# Two leak sizes for one tracer-gas reading

A sealed cavity is held in tracer gas under pressure, taken out, and placed in a detector that measures the tracer flowing back out. From such readings we shall infer the size of the leak and its uncertainty. At each **Predict**, write down an answer before reading on.

## 1. The data and the model

A resonator sits in a cavity closed by a glass-frit ring between two wafers. The values below were made for this exercise and are rounded as data would be.

| Quantity | Value |
|---|---|
| Cavity volume from the drawing, $U_0$ | 0.01 mm³ |
| Tracer pressure during exposure, $P$ | 500 kPa |
| Exposure time, $T_b$ | 10 min |
| Reading $Q_1$ after a delay $t_1$ of 2.0 h | 8.0 × 10⁻¹² Pa m³/s |
| Reading $Q_2$ after a delay $t_2$ of 3.0 h | 6.8 × 10⁻¹³ Pa m³/s |

The logarithms of $U_0$, $Q_1$ and $Q_2$ carry independent errors of zero mean and equal standard deviation $\varepsilon$. To first order this is their relative uncertainty, and it is given as 5%. Pressure, times and the detector's scale are taken as free of error unless stated otherwise. Every quoted uncertainty is one standard deviation, propagated to first order.

The model has four premises.

1. The cavity has a fixed volume $U$. The tracer is an ideal gas, uniform inside the cavity, and everything stays at one temperature. An amount of tracer can therefore be expressed as pressure times volume.
2. The flow through the seal is a constant conductance $C$ times the difference in tracer partial pressure, with the same $C$ in both directions. We call $C$ the leak size and $k=C/U$ the exchange rate.
3. The cavity starts without tracer. The outside partial pressure is $P$ for a time $T_b$ and zero afterwards. The delay $t$ is counted from the end of the exposure.
4. The frit, the walls and the outer surfaces store no tracer, and the detector has no background.

## 2. From a leak to a reading

> **Predict.** If a very small leak is doubled, by what factor does the reading change? What happens to the reading when the leak is very large?

Let $p$ be the tracer pressure in the cavity and $\tau$ the time since the exposure began. The balance $U\,dp/d\tau=C(P-p)$ with $p=0$ at the start gives

$$p(\tau)=P\left(1-e^{-k\tau}\right).$$

After the exposure, $dp/dt=-kp$, so the pressure reached at $\tau=T_b$ decays by the factor $e^{-kt}$. The detector receives $Q=Cp=Ukp$:

$$Q=UPk\left(1-e^{-kT_b}\right)e^{-kt}. \tag{1}$$

As $k\to0$, this becomes $UPT_bk^2$. Doubling a very small leak multiplies the reading by four, because twice as much tracer enters and it leaves through twice the conductance. As $k\to\infty$ at fixed $t>0$, the last exponential drives $Q$ to zero: the cavity has emptied before it is measured.

## 3. How many leaks fit one reading?

> **Predict.** The reading vanishes at both ends of the range of $k$. Can it have more than one maximum in between?

Take the logarithmic slope of (1):

$$S\equiv\frac{\partial\ln Q}{\partial\ln k}=1+g(kT_b)-kt,\qquad g(x)=\frac{x}{e^x-1}. \tag{2}$$

The series $1/g=1+x/2+x^2/6+\dots$ has positive coefficients, so $g$ falls steadily from 1 towards 0. Hence $S$ falls strictly from 2 to $-\infty$ and crosses zero once, at a rate $k_*$. The reading rises to a single maximum $Q_{\max}$ and then falls.

**Every reading with $0<Q<Q_{\max}$ therefore has two roots**, a slow one $k_s<k_*$ and a fast one $k_f>k_*$. A reading above $Q_{\max}$ has none for the stated $U$ and $P$.

> **Predict.** Where is the maximum for a short exposure, and how does its height depend on the delay?

For $kT_b\ll1$, replace $1-e^{-kT_b}$ by $kT_b$. Then

$$Q\approx UPT_b\,k^2e^{-kt},\qquad S\approx2-kt,$$

and the maximum is

$$k_*\approx\frac{2}{t},\qquad Q_{\max}\approx\frac{4UPT_b}{e^2t^2}, \tag{3}$$

where $e$ is the base of natural logarithms. Doubling the delay divides this height by four. At the maximum, the condition $kT_b\ll1$ reads $2T_b/t\ll1$; for our first reading $2T_b/t_1$ is 0.167.

The error of (3) can be bounded. For $x>0$, the identity $1-e^{-x}=2e^{-x/2}\sinh(x/2)$ and the inequality $\sinh u>u$ give $1-e^{-x}>xe^{-x/2}$. Also $1-e^{-x}<x$. Inserting each bound in (1) and maximising over $k$ yields

$$\frac{4UPT_b}{e^2(t+T_b/2)^2}<Q_{\max}<\frac{4UPT_b}{e^2t^2}. \tag{4}$$

With $U=U_0$ and $t=t_1$, the bounds are 2.887 × 10⁻¹¹ and 3.133 × 10⁻¹¹ Pa m³/s. Solving $S=0$ numerically gives an exchange rate of 0.961 h⁻¹ at the maximum and a height of 2.890 × 10⁻¹¹ Pa m³/s. Formula (3) is too high by 8.4%, so we use the full equation (1) for the inversion.

## 4. Inverting the first reading

The first reading is 28% of the maximum, so it has two roots. With $z=kt_1$ and $b=T_b/t_1$, equation (1) becomes

$$z\left(1-e^{-bz}\right)e^{-z}=\frac{Q_1t_1}{U_0P}. \tag{5}$$

The right side is 0.0115. The left side is monotonic on each side of $k_*t_1$, so bisection on each side finds one root.

| | Slow root | Fast root |
|---|---|---|
| $z=kt_1$ | 0.477 | 4.99 |
| $k$ in h⁻¹ | 0.238 | 2.50 |
| $C=kU_0$ in m³/s | 6.62 × 10⁻¹⁶ | 6.94 × 10⁻¹⁵ |
| Filling $p/P$ at the end of exposure | 3.9% | 34% |
| Share of that tracer left at $t_1$ | 62% | 0.68% |
| Slope $S$ | 1.50 | −3.19 |

The two leak sizes differ by a factor of 10.5. The smaller leak admits little tracer and retains more than half of it. The larger one admits more and has lost nearly all of it, yet the outflow at $t_1$ is the same.

It follows that a test which rejects parts reading above some limit below $Q_{\max}$ rejects the rates between the two roots of that limit. It passes the leaks beyond the fast root along with those below the slow one.

## 5. How errors reach each root

> **Predict.** Which root has the smaller relative uncertainty in $k$? Does the same root have the smaller relative uncertainty in $C$?

The total differential of the logarithm of (1) is

$$d\ln Q=d\ln U+d\ln P+S\,d\ln k+g\,d\ln T_b-kt\,d\ln t,$$

with $g=g(kT_b)$. Read each differential of a datum as the error in the value entered. For $S\neq0$, the resulting error in the inferred rate is

$$d\ln k=\frac{d\ln Q-d\ln U-d\ln P-g\,d\ln T_b+kt\,d\ln t}{S}. \tag{6}$$

Keep the errors in $Q_1$ and $U_0$. Since $C=kU$, the error in the volume reaches the leak size both directly and through $k$:

$$d\ln C=\frac{1}{S}\,d\ln Q_1+\left(1-\frac1S\right)d\ln U_0.$$

Independent errors add in variance, so

$$\sigma_{\ln k}=\frac{\sqrt2\,\varepsilon}{|S|},\qquad \sigma_{\ln C}=\varepsilon\sqrt{\frac1{S^2}+\left(1-\frac1S\right)^2}. \tag{7}$$

The uncertainty in $k$ is 4.7% for the slow root and 2.2% for the fast root, where the curve is steeper. For $C$ the order is reversed: 3.7% for the slow root and 6.8% for the fast one. On the slow branch an overestimated volume lowers the inferred $k$, and the two effects on $kU$ partly cancel. On the fast branch it raises $k$, and they add.

Equation (6) also gives the effect of a clock error. Entering a delay that is one minute too long raises the slow root by 0.26% and lowers the fast root by 1.3%.

> **Predict.** Equation (7) diverges at the maximum, where $S=0$. What takes its place there?

Use the short-exposure form and put $y=\ln(kt/2)$. Then

$$\ln\frac{Q}{Q_{\max}}=2y-2\left(e^y-1\right)=-y^2+O(y^3).$$

Close to the maximum the roots lie at $y\approx\pm\sqrt{\ln(Q_{\max}/Q)}$. A shortfall of $\varepsilon$ in $\ln Q$ thus moves $\ln k$ by about $\pm\sqrt\varepsilon$, which is ±0.22 for our data. The uncertainty there scales as the square root of the reading error.

## 6. Choosing the root

> **Predict.** Repeating the first measurement with a better detector would still leave two roots. What does a later reading add?

By (1), two readings separated by $\Delta=t_2-t_1$ obey $Q_2=Q_1e^{-k\Delta}$. Each root therefore predicts its own second reading. Define the misfit as the logarithm of the measured value over the predicted one:

$$r=\ln\frac{Q_2}{Q_1}+k\Delta.$$

The root $k$ itself depends on $Q_1$ and $U_0$ through (6). With $m=k\Delta/S$,

$$dr=d\ln Q_2+(m-1)\,d\ln Q_1-m\,d\ln U_0,$$

so that $\sigma_r=\varepsilon\sqrt{1+(m-1)^2+m^2}$.

| | Slow root | Fast root |
|---|---|---|
| Predicted $Q_2$ in Pa m³/s | 6.3 × 10⁻¹² | 6.6 × 10⁻¹³ |
| Misfit $r$ | -2.227 | 0.032 |
| $\sigma_r$ | 0.066 | 0.109 |
| Size of misfit in units of $\sigma_r$ | 34 | 0.29 |

The fast root agrees with the second reading within one standard deviation. The slow root misses by more than ten and is rejected.

The exchange rate $k$ is varied in the figure, which shows the reading (1) after delays of 2.0 h and 3.0 h, with $U=U_0$ and with $P$ and $T_b$ fixed at their given values. The curve for $t_1$ meets the measured $Q_1$ twice, at $k_s$ and $k_f$, on either side of its maximum. The curve for $t_2$ passes close to the measured $Q_2$ at $k_f$, but lies above it by a factor of 9.3 at $k_s$.

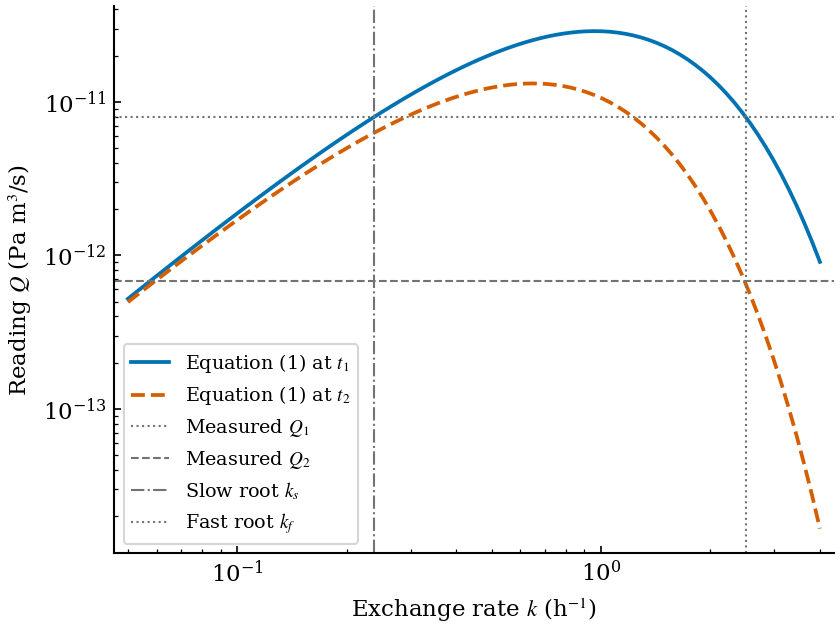

> **Predict.** Suppose the drawing were lost. Could the two readings supply both $k$ and $U$? Which of the two would survive a wrong detector calibration?

The ratio of the readings gives $k$, and (1) then gives $U$:

$$k_r=\frac{\ln(Q_1/Q_2)}{\Delta},\qquad U_r=\frac{Q_1e^{k_rt_1}}{Pk_r\left(1-e^{-k_rT_b}\right)}. \tag{8}$$

For $Q_1>Q_2>0$ this solution is unique. Its errors are

$$dk_r=\frac{d\ln Q_1-d\ln Q_2}{\Delta},$$

$$d\ln U_r=d\ln Q_1-S\,d\ln k_r=(1-a)\,d\ln Q_1+a\,d\ln Q_2,$$

where $a=S/(k_r\Delta)$ and $S$ is evaluated at $k_r$ and $t_1$. A calibration factor common to both readings cancels in $k_r$ and multiplies $U_r$. For independent reading errors,

$$\sigma_{k_r}=\frac{\sqrt2\,\varepsilon}{\Delta},\qquad \sigma_{\ln U_r}=\varepsilon\sqrt{(1-a)^2+a^2}.$$

The data give a rate of 2.47 ± 0.07 h⁻¹ and a volume of 0.0096 mm³ with an uncertainty of 13%. This volume was obtained without the drawing and agrees with it within one standard deviation.

## 7. Using all three data

> **Predict.** May $k_f$ and $k_r$ be averaged as independent estimates?

They may not, because both contain $Q_1$. Instead, fit $U$ and $k$ to the three independent data by least squares, expanding about the fast root. Put $v=\ln(U/U_0)$ and $\delta=\ln(k/k_f)$, and label $U_0,Q_1,Q_2$ by $i=0,1,2$.

At $v=\delta=0$ the logarithmic misfits are $r_0=r_1=0$ and $r_2=r$, the fast-root value of Section 6. To first order, the logarithm of prediction $i$ changes by $v+S_i\delta$. Here $S_0=0$, $S_1$ is the slope of the fast root, and $S_2=S_1-k_f\Delta$ by (2).

The three errors are equal, so we minimise $\sum_i(r_i-v-S_i\delta)^2$. Setting both derivatives to zero gives

$$\delta=\frac{\sum_i(S_i-\bar S)\,r_i}{D},\qquad v=\bar r-\bar S\,\delta,\qquad D=\sum_i(S_i-\bar S)^2, \tag{9}$$

where a bar denotes the mean of the three values. Numerically, $\bar S$ is −2.96 and $D$ is 16.2, giving −0.0054 for $\delta$ and −0.0053 for $v$.

To first order the fitted parameters do not depend on the point of expansion, so we hold that point fixed and let each $r_i$ carry the error of its own datum. Then $\bar r$ has variance $\varepsilon^2/3$ and $\delta$ has variance $\varepsilon^2/D$. They are uncorrelated because $\sum_i(S_i-\bar S)=0$. The correction to $\ln C$ is $v+\delta=\bar r+(1-\bar S)\delta$, and therefore

$$\sigma_{\ln k}=\frac{\varepsilon}{\sqrt D},\qquad \sigma_{\ln U}=\varepsilon\sqrt{\frac13+\frac{\bar S^2}{D}},\qquad \sigma_{\ln C}=\varepsilon\sqrt{\frac13+\frac{(1-\bar S)^2}{D}}. \tag{10}$$

Under the four premises of Section 1, the inferred parameters are:

| Parameter | Value | Relative uncertainty |
|---|---|---|
| Exchange rate $k$ | 2.48 h⁻¹ | 1.2% |
| Cavity volume $U$ | 0.0099 mm³ | 4.7% |
| Leak size $C$ | 6.9 × 10⁻¹⁵ m³/s | 5.7% |

Taking the slow root of the first reading would have understated this leak by a factor of 10, while (7) assigned that wrong value an uncertainty of 3.7%. The propagated error describes the spread about one root, and the second reading decides which root applies.